# Appendix A. Cross-plane conductivity of a gray film between black contacts

## A.1 Premises and definitions

A film occupies $0\le x\le L$ and is unbounded in the other two directions. The contact at $x=0$ has temperature $T_1$, the contact at $x=L$ has temperature $T_2$, and $\Delta T=T_1-T_2>0$. The heat flux $q$ is counted positive along $+x$. The resistance of unit area and the effective cross-plane conductivity are defined by

$$R=\frac{\Delta T}{q},\qquad k_{\rm eff}=\frac{L}{R}.\tag{A1}$$

Since $\Delta T$ is taken between the contacts, both quantities include any temperature steps at the faces. The results hold under five premises.

1. **Transport.** Heat is carried by phonons that obey the Boltzmann equation. The state is steady and the film contains no heat sources.
2. **Gray medium.** The film is isotropic. All modes have the same group speed $v$ and the same mean free path $\Lambda$, both independent of position.
3. **Scattering.** Collisions conserve energy and relax each occupation number, at the rate $v/\Lambda$, toward the Bose–Einstein distribution $f_0$ at a local temperature $T_{\rm loc}(x)$.
4. **Black contacts.** Each contact absorbs every phonon that reaches it and emits into the film the distribution $f_0$ at its own temperature.
5. **Linear response.** All quantities are kept to first order in $\Delta T$, so the heat capacity per unit volume $C$ is a constant, evaluated at the mean temperature $T$.

Depth and thickness are measured in mean free paths, $z=x/\Lambda$ and $\tau=L/\Lambda$. A prime denotes $\partial/\partial z$.

## A.2 Reduction of the Boltzmann equation

Let $f(x,\mu,\omega)$ be the occupation of a mode of angular frequency $\omega$ whose velocity makes the direction cosine $\mu$ with the $x$ axis. Premises 1–3 give

$$v\mu\,\frac{\partial f}{\partial x}=\frac{v}{\Lambda}\,\bigl[f_0(\omega,T_{\rm loc})-f\bigr].\tag{A2}$$

With $D(\omega)$ the density of states per unit volume, summed over polarisations, the heat capacity and a dimensionless directional temperature $\theta$ are defined by

$$C=\int\hbar\omega D\,\frac{\partial f_0}{\partial T}\,d\omega,\qquad C\,\Delta T\,\theta(z,\mu)=\int\hbar\omega D\,\bigl[f-f_0(\omega,T_2)\bigr]\,d\omega.\tag{A3}$$

Multiply (A2) by $\hbar\omega D$ and integrate over frequency. By premise 2, the factors $v$ and $\Lambda$ come out of the integral. By premise 5, the equilibrium term contributes $C\Delta T\,\theta_{\rm loc}$, where $\theta_{\rm loc}=(T_{\rm loc}-T_2)/\Delta T$. Hence

$$\mu\,\theta'=\theta_{\rm loc}-\theta,\qquad \theta_{\rm loc}=\frac12\int_{-1}^{1}\theta\,d\mu.\tag{A4}$$

The second relation expresses energy conservation in collisions: the right-hand side of the transport equation must vanish when averaged over directions, and in an isotropic medium the fraction of modes in $d\mu$ is $d\mu/2$. Premise 4 sets $\theta(0,\mu)=1$ for $\mu>0$ and $\theta(\tau,\mu)=0$ for $\mu<0$. Each mode carries its energy along $x$ with velocity $v\mu$, and the equilibrium distribution at $T_2$ carries no net flux, so

$$q=\frac{Cv\,\Delta T}{2}\int_{-1}^{1}\mu\,\theta\,d\mu.\tag{A5}$$

From here on let $0<\mu\le1$, write $\langle X\rangle=\int_0^1X\,d\mu$, and split $\theta$ into its even and odd parts,

$$u=\tfrac12\bigl[\theta(z,\mu)+\theta(z,-\mu)\bigr],\qquad w=\tfrac12\bigl[\theta(z,\mu)-\theta(z,-\mu)\bigr].$$

Then $\theta_{\rm loc}=\langle u\rangle$. The difference and the sum of (A4) written for $\mu$ and for $-\mu$ are

$$\mu u'+w=0,\qquad \mu w'+u-\langle u\rangle=0.\tag{A6}$$

With subscripts $0$ and $\tau$ marking values at the two faces, the contact conditions become

$$u_0+w_0=1,\qquad u_\tau-w_\tau=0\qquad\text{for every }\mu.\tag{A7}$$

Throughout, $(u,w)$ denotes a bounded solution of (A6) and (A7). By (A6), $\mu u'$ and $\mu w'$ are then bounded too, so the integrals used below exist. Equations (A5) and (A1) take the form

$$q=Cv\,\Delta T\,j,\qquad R=\frac{1}{Cv\,j},\qquad k_{\rm eff}=CvL\,j,\qquad j=\langle\mu w\rangle.\tag{A8}$$

Averaging the second of equations (A6) over $\mu$ gives $j'=0$: the flux is the same at every depth. The problem is thus reduced to finding one number $j$ as a function of the single parameter $\tau$.

## A.3 The ballistic and diffusive resistances

If the collision term is dropped from (A2), each phonon keeps the occupation with which it left its contact. Then $\theta=1$ for motion to the right and $\theta=0$ for motion to the left, so $u=w=1/2$ and $j=\langle\mu\rangle/2=1/4$. By (A8) the ballistic resistance is

$$R_{\rm b}=\frac{4}{Cv},\tag{A9}$$

independent of the thickness.

With collisions retained, substitution shows that for any constants $b$ and $g$ the pair

$$u=b-gz,\qquad w=g\mu\tag{A10}$$

solves both equations (A6). Its flux is $j=g\langle\mu^2\rangle=g/3$, and its temperature gradient is $dT_{\rm loc}/dx=-g\,\Delta T/\Lambda$. Eliminating $g$ gives Fourier's law,

$$q=-k\,\frac{dT_{\rm loc}}{dx},\qquad k=\frac13\,Cv\Lambda.\tag{A11}$$

This defines the bulk conductivity $k$. A layer of thickness $L$ obeying (A11) has the diffusive resistance $R_{\rm d}=L/k=3\tau/(Cv)$.

## A.4 The series formula

The linear solution (A10) cannot meet the contact conditions in every direction. The first of (A7) would read $b+g\mu=1$ for all $\mu$, which forces $g=0$ and $b=1$, and these values violate the second. An approximation is obtained by imposing (A7) on average, with the weight $\mu$. By (A5), this weight makes the total energy flux entering the film at each face equal to the flux that the contact emits.

With $\langle\mu\rangle=1/2$ and $\langle\mu^2\rangle=1/3$, the two averaged conditions are

$$\frac b2+\frac g3=\frac12,\qquad \frac{b-g\tau}{2}-\frac g3=0.$$

The first gives $b=1-2g/3$. Inserted in the second, it gives $g(\tau+4/3)=1$. The flux $g/3$ of this approximation, labelled by the subscript s, is therefore

$$j_{\rm s}=\frac{1}{3\tau+4}.\tag{A12}$$

By (A8) the corresponding resistance is

$$R_{\rm s}=\frac{3\tau+4}{Cv}=\frac Lk+\frac{4}{Cv}=R_{\rm d}+R_{\rm b}.\tag{A13}$$

The two resistances of Section A.3 thus appear in series. In this approximation the local temperature differs from that of the adjacent contact by $(2g/3)\,\Delta T=2q/(Cv)$ at each face, so each face contributes half of $R_{\rm b}$. Dividing $L$ by (A13) and using $4k/(Cv)=4\Lambda/3$ gives

$$\boxed{\,k_{\rm s}=\frac{k}{1+\dfrac43\,\dfrac{\Lambda}{L}}\,}\tag{A14}$$

The averaging of (A7) is a step beyond premises 1–5. The next three sections determine how $k_{\rm s}$ is related to the conductivity $k_{\rm eff}$ that follows from the premises without it.

## A.5 Upper and lower bounds on the flux

Let $U(z,\mu)$ and $W(z,\mu)$ be trial functions, continuous in $z$, with $U$, $W$, $\mu U'$ and $\mu W'$ bounded. Require that $W$ carry a flux independent of depth, $\langle\mu W'\rangle=0$. The solution $(u,w)$ belongs to this class. Define

$$\mathcal A[U]=\int_0^\tau\bigl\langle\mu^2U'^2+(U-\langle U\rangle)^2\bigr\rangle\,dz+\bigl\langle\mu\,[(1-U_0)^2+U_\tau^2]\bigr\rangle,\tag{A15}$$

$$\mathcal B[W]=2\langle\mu W_0\rangle-\int_0^\tau\bigl\langle W^2+\mu^2W'^2\bigr\rangle\,dz-\bigl\langle\mu\,[W_0^2+W_\tau^2]\bigr\rangle.\tag{A16}$$

Now form the sum of the squared residuals that the trial pair leaves in (A6) and (A7):

$$\begin{aligned}\mathcal S={}&\int_0^\tau\bigl\langle(\mu U'+W)^2+(\mu W'+U-\langle U\rangle)^2\bigr\rangle\,dz\\&+\bigl\langle\mu\,[(U_0+W_0-1)^2+(U_\tau-W_\tau)^2]\bigr\rangle.\end{aligned}\tag{A17}$$

On expanding the squares, the terms free of $W$ add up to $\mathcal A[U]$ and the terms that contain $W$ but not $U$ add up to $-\mathcal B[W]$. The mixed terms under the depth integral are

$$2\int_0^\tau\bigl[\langle\mu\,(UW)'\rangle-\langle U\rangle\langle\mu W'\rangle\bigr]\,dz=2\langle\mu U_\tau W_\tau\rangle-2\langle\mu U_0W_0\rangle,$$

where the constraint on $W$ has removed the second term in the bracket. The mixed terms from the faces are $2\langle\mu U_0W_0\rangle-2\langle\mu U_\tau W_\tau\rangle$. The two contributions cancel, which leaves

$$\mathcal A[U]-\mathcal B[W]=\mathcal S\ge0.\tag{A18}$$

For the solution itself all residuals vanish, so $\mathcal A[u]=\mathcal B[w]$. To find this common value, substitute in (A15) the relations $\mu u'=-w$, $u-\langle u\rangle=-\mu w'$, $1-u_0=w_0$ and $u_\tau=w_\tau$. Comparison with (A16) gives

$$\mathcal A[u]=\int_0^\tau\bigl\langle w^2+\mu^2w'^2\bigr\rangle\,dz+\bigl\langle\mu\,[w_0^2+w_\tau^2]\bigr\rangle=2j-\mathcal B[w].$$

Hence $\mathcal A[u]=\mathcal B[w]=j$. Applying (A18) once to the pair $(U,w)$ and once to the pair $(u,W)$ yields

$$\mathcal B[W]\le j\le\mathcal A[U].\tag{A19}$$

Every admissible $U$ therefore supplies an upper bound on the flux, and every admissible $W$ a lower bound.

## A.6 Evaluation of the bounds

**Upper bound.** Take a profile linear in depth, with a total drop $s(\mu)$ that may depend on direction:

$$U=\frac12+s(\mu)\Bigl(\frac12-\frac z\tau\Bigr).$$

Here $U'=-s/\tau$ and $1-U_0=U_\tau=(1-s)/2$. Since $\int_0^\tau(1/2-z/\tau)^2dz=\tau/12$, equation (A15) becomes

$$\mathcal A=\frac{\langle\mu^2s^2\rangle}{\tau}+\frac{\langle\mu(1-s)^2\rangle}{2}+\frac{\tau}{12}\bigl(\langle s^2\rangle-\langle s\rangle^2\bigr).\tag{A20}$$

For constant $s$ the last term vanishes, and completing the square gives

$$\mathcal A=\frac{s^2}{3\tau}+\frac{(1-s)^2}{4}=\frac{1}{3\tau+4}+\frac{3\tau+4}{12\tau}\Bigl(s-\frac{3\tau}{3\tau+4}\Bigr)^2.$$

The minimum is $j_{\rm s}$. Thus $j\le j_{\rm s}$, and the series formula (A14) is an upper bound on $k_{\rm eff}$ at every thickness.

**Lower bounds.** Any $W$ that is independent of depth satisfies the flux constraint. For such a function (A16) reduces to

$$\mathcal B=\bigl\langle2\mu W-(\tau+2\mu)W^2\bigr\rangle.\tag{A21}$$

The choice $W=\gamma\mu$ gives $\mathcal B=2\gamma/3-\gamma^2(\tau/3+1/2)$. This is largest at $\gamma=1/(\tau+3/2)$, where it equals $1/(3\tau+9/2)$. Together with the upper bound,

$$\frac{1}{3\tau+9/2}\le j\le\frac{1}{3\tau+4}.\tag{A22}$$

A sharper lower bound follows from maximising the integrand of (A21) separately for each direction. The maximum lies at $W=\mu/(\tau+2\mu)$, where the integrand is

$$\frac{\mu^2}{\tau+2\mu}=\frac\mu2-\frac\tau4+\frac{\tau^2}{4(\tau+2\mu)}.$$

Integration term by term gives

$$j\ge j_-=\frac14\Bigl[1-\tau+\frac{\tau^2}{2}\ln\Bigl(1+\frac2\tau\Bigr)\Bigr].\tag{A23}$$

**A second upper bound.** Choose $s=\tau/(\tau+2\mu)$ in (A20), so that $\mu U'$ cancels the optimal $W$ just found in the first residual of (A17). The first two terms of (A20) then combine to

$$\Bigl\langle\frac{\mu^2\tau+2\mu^3}{(\tau+2\mu)^2}\Bigr\rangle=\Bigl\langle\frac{\mu^2}{\tau+2\mu}\Bigr\rangle=j_-.$$

The averages in the third term are $\langle s^2\rangle=\tau/(\tau+2)$ and $\langle s\rangle=(\tau/2)\ln(1+2/\tau)$. Therefore

$$j_-\le j\le j_-+\delta,\qquad \delta=\frac{\tau}{12}\Bigl[\frac{\tau}{\tau+2}-\frac{\tau^2}{4}\ln^2\Bigl(1+\frac2\tau\Bigr)\Bigr].\tag{A24}$$

Dropping the negative term and using $\tau+2>2$ shows that $\delta<\tau^2/24$.

## A.7 Thin limit, thick limit and intermediate thickness

**Thin film.** As $\tau\to0$, the width of the interval (A24) is at most of order $\tau^2$. The logarithmic term of (A23) is of order $\tau^2\ln\tau$, so

$$4j=1-\tau+O(\tau^2\ln\tau),\qquad 4j_{\rm s}=1-\tfrac34\tau+O(\tau^2).\tag{A25}$$

Both tend to the ballistic value. The ratio $k_{\rm s}/k_{\rm eff}$ tends to one, and both conductivities approach $CvL/4$, which is proportional to the thickness and independent of $\Lambda$. The first corrections differ: $k_{\rm s}/k_{\rm eff}=1+\tau/4+O(\tau^2\ln\tau)$. Expressed as a resistance, weak scattering adds $(4/3)L/k$ to $R_{\rm b}$, whereas the series formula adds $L/k$.

**Thick film.** Define $\beta(\tau)$ by $1/j=3(\tau+\beta)$. Since $k_{\rm eff}=3\tau jk$ by (A8) and (A11), the bounds (A22) state that at every thickness

$$k_{\rm eff}=\frac{k}{1+\beta\,\Lambda/L},\qquad \frac43\le\beta\le\frac32.\tag{A26}$$

As $\tau\to\infty$, both $k_{\rm eff}$ and $k_{\rm s}$ tend to $k$, so the series formula gives the leading, Fourier term. The coefficient of the first correction in $\Lambda/L$ is confined to the interval in (A26), and the series formula uses the lower end of that interval. Dividing the two sides of (A22) bounds the relative excess:

$$0\le\frac{k_{\rm s}}{k_{\rm eff}}-1\le\frac{1}{6\tau+8}.\tag{A27}$$

**Intermediate thickness.** By (A23) the same excess is at most $j_{\rm s}/j_--1$. This function vanishes in both limits, and its maximum, located numerically, is 4.03 % at $\tau$ = 0.93. Under premises 1–5, the series formula therefore never falls below $k_{\rm eff}$ and exceeds it by no more than this maximum, whatever the ratio $L/\Lambda$.

The excess $k_{\rm s}/k_{\rm eff}-1$, plotted against $\tau$, is confined to a band that closes in both limits: its upper edge is $j_{\rm s}/j_--1$, which peaks at 4.03 %, and its lower edge is the larger of zero and $j_{\rm s}/(j_-+\delta)-1$. The two edges nearly coincide for thin films, such as the sapphire plate of Section A.8, marked at $\tau$ = 0.10. The simple bound (A27) lies far above the band there and approaches its upper edge only for thick films.

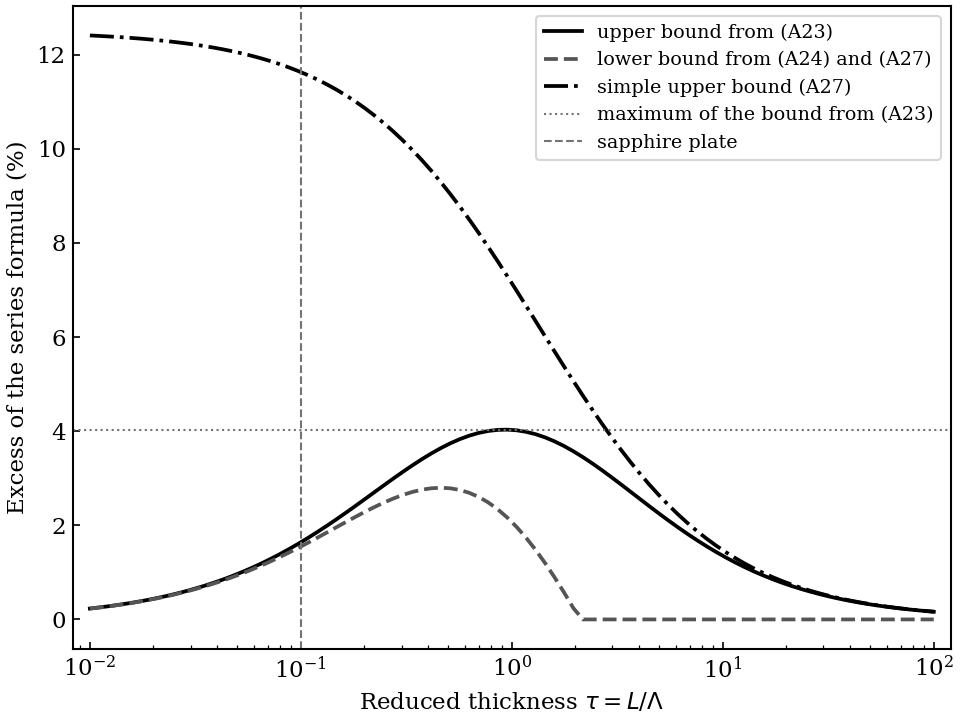

## A.8 Numerical illustration: a sapphire plate

Consider a sapphire plate of thickness $L$ = 0.1 mm at $T$ = 20 K, modelled as an isotropic gray Debye solid between black contacts. The compiled inputs are the lattice constants $a$ = 4.7589 Å and $c$ = 12.991 Å (Lallet 2009) and the Debye temperature $\Theta$ = 1047 K (Wikipedia). The model uses them unchanged at the temperature of the plate. It assumes $Z$ = 6 formula units of Al$_2$O$_3$ per hexagonal cell, a Debye spectrum with three modes per atom, and a mean free path $\Lambda$ = 1 mm. The results below rest on these assumed parameters and are those of the model.

With five atoms per formula unit, the number density of atoms is

$$n=\frac{5Z}{(\sqrt3/2)\,a^2c},$$

which gives $n$ = 1.18 × 10²⁹ m$^{-3}$. The Debye density of states is $D=3\omega^2/(2\pi^2v^3)$ up to the cutoff $k_B\Theta/\hbar$. Requiring that it contain $3n$ modes per unit volume fixes the speed. Inserting it in (A3), with $y=\hbar\omega/(k_BT)$, gives the heat capacity:

$$v=\frac{k_B\Theta}{\hbar\,(6\pi^2n)^{1/3}},\qquad C=9nk_B\Bigl(\frac T\Theta\Bigr)^3\int_0^{\Theta/T}\frac{y^4\,dy}{4\sinh^2(y/2)}.\tag{A28}$$

These two quantities and the assumed mean free path determine the remaining entries of the table.

| Quantity | Relation | Value |
|---|---|---|
| Phonon speed $v$ | (A28) | 7.18 km/s |
| Heat capacity $C$ | (A28) | 2650 J/(m³ K) |
| Bulk conductivity $k$ | (A11) | 6340 W/(m K) |
| Reduced thickness $\tau$ | $L/\Lambda$ | 0.10 |
| Ballistic resistance $R_{\rm b}$ | (A9) | 0.210 mm² K/W |
| Diffusive resistance $R_{\rm d}$ | $L/k$ | 0.0158 mm² K/W |
| Series resistance $R_{\rm s}$ | (A13) | 0.226 mm² K/W |
| Series conductivity $k_{\rm s}$ | (A14) | 442 W/(m K) |

The ballistic term makes up 93.0 % of the series resistance, and $k_{\rm s}$ is 6.98 % of the bulk conductivity. Because $R_{\rm s}>R_{\rm b}$, no choice of mean free path can raise the effective conductivity of this model plate above $CvL/4$ = 475 W/(m K).

For the assumed mean free path, the bounds (A24) place the solution of the Boltzmann equation between $k_{\rm eff}$ = 434.9 W/(m K) and 435.3 W/(m K). The series value of 442.0 W/(m K) thus exceeds it by between 1.55 % and 1.64 %.